# Generalised Norde minimum: barrier height of a contact with large series resistance

## Premises and conventions

I want the barrier height of a metal–semiconductor contact from one forward current–voltage curve, with a series resistance large enough to bend the curve. I write $q>0$ for the elementary charge and $V_T=kT/q$ for the thermal voltage. The barrier height $\phi_B$ is in volts, so the barrier energy is $q\phi_B$. On a p-type semiconductor $\phi_B$ is the barrier for holes. I count $V$ as the potential of the semiconductor terminal minus that of the metal terminal, and $I$ as positive when it flows from semiconductor to metal. Forward bias on p-type material then has $V>0$ and $I>0$.

My premises are these.

1. The current crosses the barrier by thermionic emission over an area $A$ with Richardson constant $A^*$. I abbreviate
$$I_0=AA^*T^2,\qquad I_s=I_0\,e^{-\phi_B/V_T}.$$
2. The spreading resistance of the semiconductor and all other series resistances act as one constant $R>0$. The voltage across the barrier is $V_d=V-IR$.
3. The ideality factor $n\ge 1$ is constant, and the reverse flow over the barrier is dropped:
$$I=I_s\,e^{V_d/(nV_T)}.\tag{1}$$
4. The temperature is uniform and does not change along the curve.

Premise 3 fixes what $\phi_B$ means when $n>1$. If I write the current as $I_0e^{-\phi(V_d)/V_T}e^{V_d/V_T}$ and compare with (1), I get $\phi(V_d)=\phi_B+(1-1/n)V_d$. So $\phi_B$ is the barrier extrapolated to $V_d=0$.

I drop the reverse flow for the main derivation. Further down I restore it for $n=1$ and derive the error that this step causes.

## The function and its slope

I choose a number $g>n$ and form, from the measured pairs $(V,I)$,
$$F(V)=\frac{V}{g}-V_T\ln\frac{I}{I_0}.\tag{2}$$
This function needs $T$, $A$ and $A^*$, but neither $R$ nor $\phi_B$.

To find its slope I solve (1) for the voltage:
$$V=IR+nV_T\ln\frac{I}{I_s}.\tag{3}$$
Differentiating with respect to $I$ gives
$$\frac{dV}{dI}=R+\frac{nV_T}{I}=\frac{IR+nV_T}{I}>0.\tag{4}$$
As $I$ runs from $0$ to $\infty$, $V$ therefore rises steadily from $-\infty$ to $\infty$. Each voltage belongs to one current, and $I(V)$ is a well-defined increasing function. From (4),
$$\frac{1}{I}\frac{dI}{dV}=\frac{1}{IR+nV_T}.$$
I put this into the derivative of (2):
$$\frac{dF}{dV}=\frac1g-\frac{V_T}{IR+nV_T}.\tag{5}$$

The two ends of the curve show why a minimum must appear. At small current the slope tends to $1/g-1/n$, which is negative because $g>n$. At large current the slope tends to $1/g$, which is positive. 

## Position of the minimum

The slope (5) vanishes when $IR+nV_T=gV_T$, that is at
$$\boxed{I_m=\frac{(g-n)V_T}{R}=\frac{(g-n)kT}{qR}}\tag{6}$$

The right side of (5) increases with $I$, and $I$ increases with $V$. The slope is thus negative below $I_m$ and positive above it. The stationary point is the single global minimum of $F$ in this model.

At the minimum the resistance drops the voltage $I_mR=(g-n)V_T$, which depends on neither $R$ nor $\phi_B$. A larger resistance moves the minimum to a smaller current and leaves this drop unchanged.

## Barrier height from the minimum

The logarithm of (1) is
$$\ln\frac{I}{I_0}=-\frac{\phi_B}{V_T}+\frac{V-IR}{nV_T}.$$
I insert it in (2) and obtain, at every point of the curve,
$$F(V)=\phi_B+\left(\frac1g-\frac1n\right)V+\frac{IR}{n}.\tag{7}$$
The unknown $R$ enters through the product $IR$ alone, and at the minimum (6) supplies that product. With $V_m$ for the voltage there and $F_m=F(V_m)$,
$$F_m=\phi_B-\frac{g-n}{gn}V_m+\frac{g-n}{n}V_T.$$
Solving for the barrier height gives
$$\boxed{\phi_B=F_m+\frac{g-n}{n}\left(\frac{V_m}{g}-\frac{kT}{q}\right)}\tag{8}$$

For $n=1$ and $g=2$ the prefactor is 1, and (8) becomes
$$\phi_B=F_m+\frac{V_m}{2}-\frac{kT}{q}.\tag{9}$$

## Two minima give $n$ and $R$

Equations (6) and (8) contain $n$, which one minimum does not determine. The parameter $g$ is mine to choose, however, so I can evaluate the same data twice. By (6), $I_m$ plotted against $g$ is a straight line with slope $V_T/R$ that meets the $g$ axis at $g=n$. Two choices $g_1\neq g_2$, both above $n$, with minima at $I_1$ and $I_2$, give
$$R=\frac{(g_2-g_1)V_T}{I_2-I_1},\qquad n=\frac{g_1I_2-g_2I_1}{I_2-I_1}.\tag{10}$$
To check the second formula I insert (6) in its numerator. The terms $g_1g_2$ cancel and $n(g_2-g_1)V_T/R$ remains. The denominator is $(g_2-g_1)V_T/R$, so the quotient is $n$.

## Sharpness of the minimum

To compare choices of $g$ I need the curvature. I differentiate (5) with respect to $I$ and multiply by $dI/dV=I/(IR+nV_T)$:
$$\frac{d^2F}{dV^2}=\frac{V_TRI}{(IR+nV_T)^3}.$$
At the minimum $IR+nV_T=gV_T$ and $RI=(g-n)V_T$, so
$$\left.\frac{d^2F}{dV^2}\right|_{V_m}=\frac{g-n}{g^3V_T}.\tag{11}$$
The derivative of $(g-n)/g^3$ with respect to $g$ is $(3n-2g)/g^4$. It changes from positive to negative at $g=3n/2$. That choice gives the largest curvature, $4/(27n^2V_T)$. For $n=1$ the choice $g=2$ gives $1/(8V_T)$.

## Errors in the inputs

**Richardson constant and area.** Suppose I use $cI_0$ in place of $I_0$, with a constant factor $c>0$. Then $F$ shifts by $V_T\ln c$ at every voltage. The minimum keeps its position, and the extracted barrier height shifts by $V_T\ln c$.

**Ideality factor.** Suppose I set $n=1$ in (8) although the contact has $n>1$. The prefactor is then $g-1$ instead of $g/n-1$. The difference of the two is $g(1-1/n)$, so the extracted value exceeds $\phi_B$ by
$$\left(1-\frac1n\right)(V_m-gV_T).\tag{12}$$
A negative value of (12) means that the extracted value is too low.

## Restoring the reverse flow

Equation (1) does not give zero current at zero voltage. The derivation therefore needs a check when $I_m$ is not far above $I_s$. A low barrier and a large $R$ both push the contact in that direction, since the first raises $I_s$ and the second lowers $I_m$. For $n=1$ I replace (1) by
$$I=I_s\left(e^{(V-IR)/V_T}-1\right),\qquad V=IR+V_T\ln\left(1+\frac{I}{I_s}\right).\tag{13}$$
I use the dimensionless quantities $i=IR/V_T$, $s=I_sR/V_T$ and $v=V/V_T$. Then $v=i+\ln(1+i/s)$ and $dv/di=1+1/(i+s)$, so that
$$\frac{dF}{dV}=\frac1g-\frac{1}{h(i)},\qquad h(i)=i+\frac{i}{i+s}.$$
The function $h$ has the derivative $1+s/(i+s)^2>0$ and rises from $0$ to $\infty$. There is again one minimum, at $h(i_m)=g$. I take $g>1$. Multiplying out gives $i_m^2+(s+1-g)i_m-gs=0$, whose positive root is
$$i_m=\frac{g-1-s+\sqrt{(g-1-s)^2+4gs}}{2}.\tag{14}$$
The condition $h(i_m)=g$ can also be written as
$$i_m=g-1+\frac{s}{i_m+s},\tag{15}$$
which shows that $g-1<i_m<g$.

Now I ask what (8) with $n=1$ returns when the data obey (13). I call the result $\phi_{\rm ap}$. Inserting (2) in (8), I find that the terms in $V_m$ add up to $V_m$ itself:
$$\frac{\phi_{\rm ap}}{V_T}=v_m-\ln\frac{I_m}{I_0}-(g-1).$$
Here $v_m=i_m+\ln(1+i_m/s)$. Also $\ln(I_m/I_0)=\ln(i_m/s)-\phi_B/V_T$, because $I_m/I_s=i_m/s$. With (15) for $i_m-(g-1)$ this gives
$$\phi_{\rm ap}-\phi_B=V_T\left[\frac{s}{i_m+s}+\ln\left(1+\frac{s}{i_m}\right)\right].\tag{16}$$
Both terms are positive, so the extraction overestimates the barrier. Each term is smaller than $s/i_m$, and $i_m>g-1$. Hence
$$0<\phi_{\rm ap}-\phi_B<\frac{2RI_s}{g-1}.\tag{17}$$
To keep the error below a tolerance $\delta$ it is sufficient that
$$\phi_B\ge V_T\ln\frac{2RI_0}{(g-1)\delta}.\tag{18}$$

The opposite limit is $s\to\infty$ at fixed $R$ and $I_0$, where the barrier no longer limits the current. Then (15) gives $i_m\to g$. I write $\phi_B=V_T\ln(RI_0/V_T)-V_T\ln s$ in (16) and obtain
$$\phi_{\rm ap}\to V_T\left[1+\ln\frac{RI_0}{gV_T}\right].\tag{19}$$
The barrier height has dropped out. The curve of $F$ still has a minimum, but that minimum describes the resistor. Equation (10) exposes this case. With $I_m\to gV_T/R$ the straight line passes through the origin, and the extracted $n$ tends to 0, in conflict with the premise $n\ge1$.

## Numerical illustration: Al on p-Ge at 200 K

I treat a model contact of the type Al on p-Ge with high spreading resistance. The following parameters are assumed: area $A=$ 2 × 10⁻⁵ cm², Richardson constant $A^*=$ 40 A/(cm² K²), series resistance $R=$ 1000 Ω, ideality factor $n=1$, and hole barrier height $\phi_B=$ 0.35 V. The results belong to this model and are not measured properties of Al on Ge.

The thermal voltage is 17.2 mV, and $I_0=$ 32 A. The saturation current is $I_s=$ 4.85 × 10⁻⁸ A. I generate the curve from (13), with the reverse flow included, and then evaluate it as if $\phi_B$ were unknown. Equation (14) locates the minima, and (8) with $n=1$ returns the barrier height:

| $g$ | $I_m$ (A) | $V_m$ (mV) | $F_m$ (V) | $\phi_{\rm ap}$ (V) | $\phi_{\rm ap}-\phi_B$ (mV) |
|---|---|---|---|---|---|
| 2 | 1.73 × 10⁻⁵ | 119 | 0.3080 | 0.3501 | 0.0965 |
| 3 | 3.45 × 10⁻⁵ | 148 | 0.2860 | 0.3500 | 0.0484 |

For $g=2$ the simple formula (6) predicts $I_m=$ 1.72 × 10⁻⁵ A. The bound (17) for the same $g$ is 0.0970 mV, and the error in the table lies below it. The two minima together give, through (10), $n=$ 0.996 and $R=$ 1001 Ω. If I had used twice the correct $A^*$, the extracted barrier height would be larger by 11.9 mV, which exceeds the error from the reverse flow.

For a tolerance of 1 mV and $g=2$, condition (18) asks for a barrier height of at least 0.310 V. The assumed barrier satisfies it.

I now lower the assumed barrier height to 0.10 V and keep everything else. The saturation current rises to 0.0967 A, while the minimum for $g=2$ lies at 3.45 × 10⁻⁵ A, far below it. Formula (9) then returns 0.254 V, more than twice the barrier height that I put in. The resistor limit (19) gives 0.254 V.

The extracted barrier height follows the assumed one at high barriers, but levels off at the resistor limit (19) when the barrier is low. The plot shows $\phi_{\rm ap}$ from (9) against the assumed $\phi_B$, with the reverse flow included in the data. Held fixed are $g=2$, $n=1$, $T=$ 200 K, $R=$ 1000 Ω, $A=$ 2 × 10⁻⁵ cm² and $A^*=$ 40 A/(cm² K²).

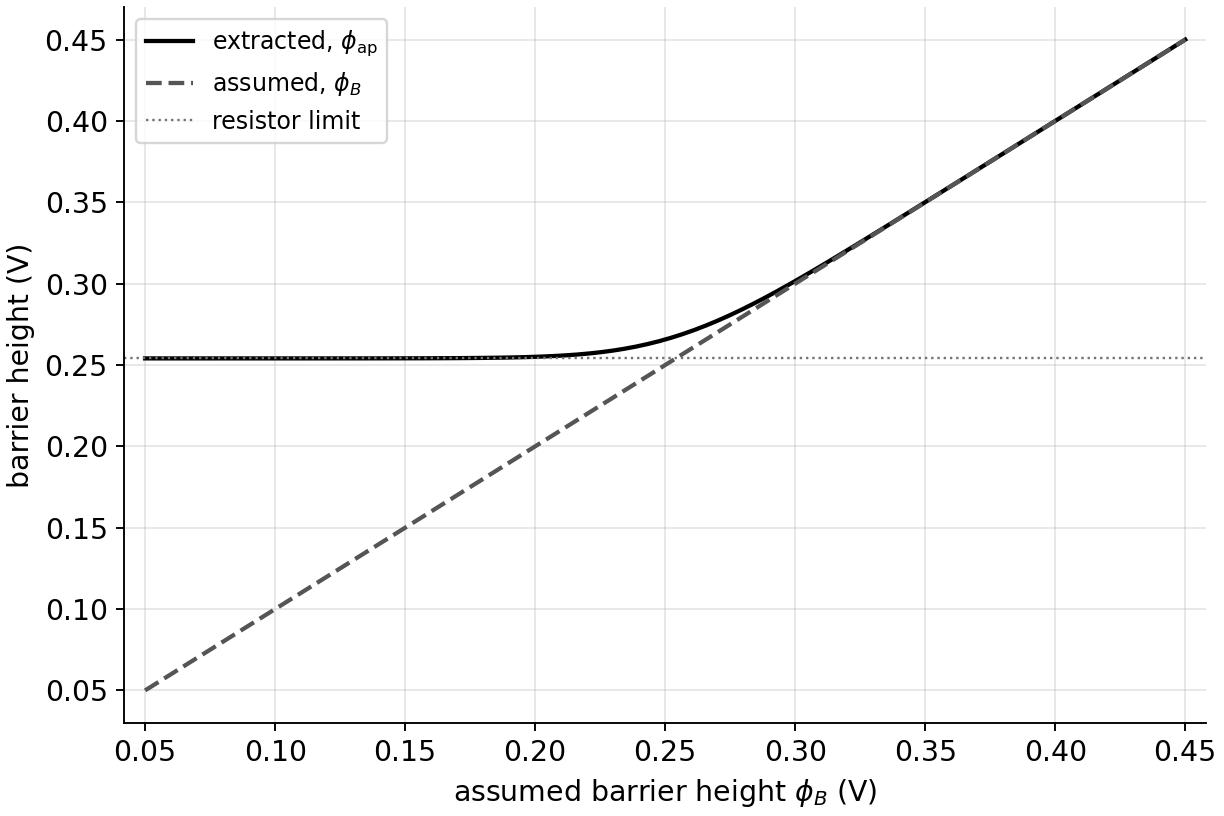

The data themselves give two warnings:

- The two minima for $g=2$ and $g=3$ give an ideality factor whose magnitude is below 1/1000, whereas the model requires 1.
- By (17) the true barrier height lies below the extracted one, and the extracted one is already below the threshold from (18), so (18) does not guarantee the tolerance.

The resistance from the two minima is 1000 Ω, close to the assumed value. Equation (6) with $n=1$ and the single minimum at $g=2$ would give 500 Ω, about half of it. For this model contact, the Norde minimum yields the barrier height at the higher barrier, and at the lower one it yields the series resistance through the slope in $g$.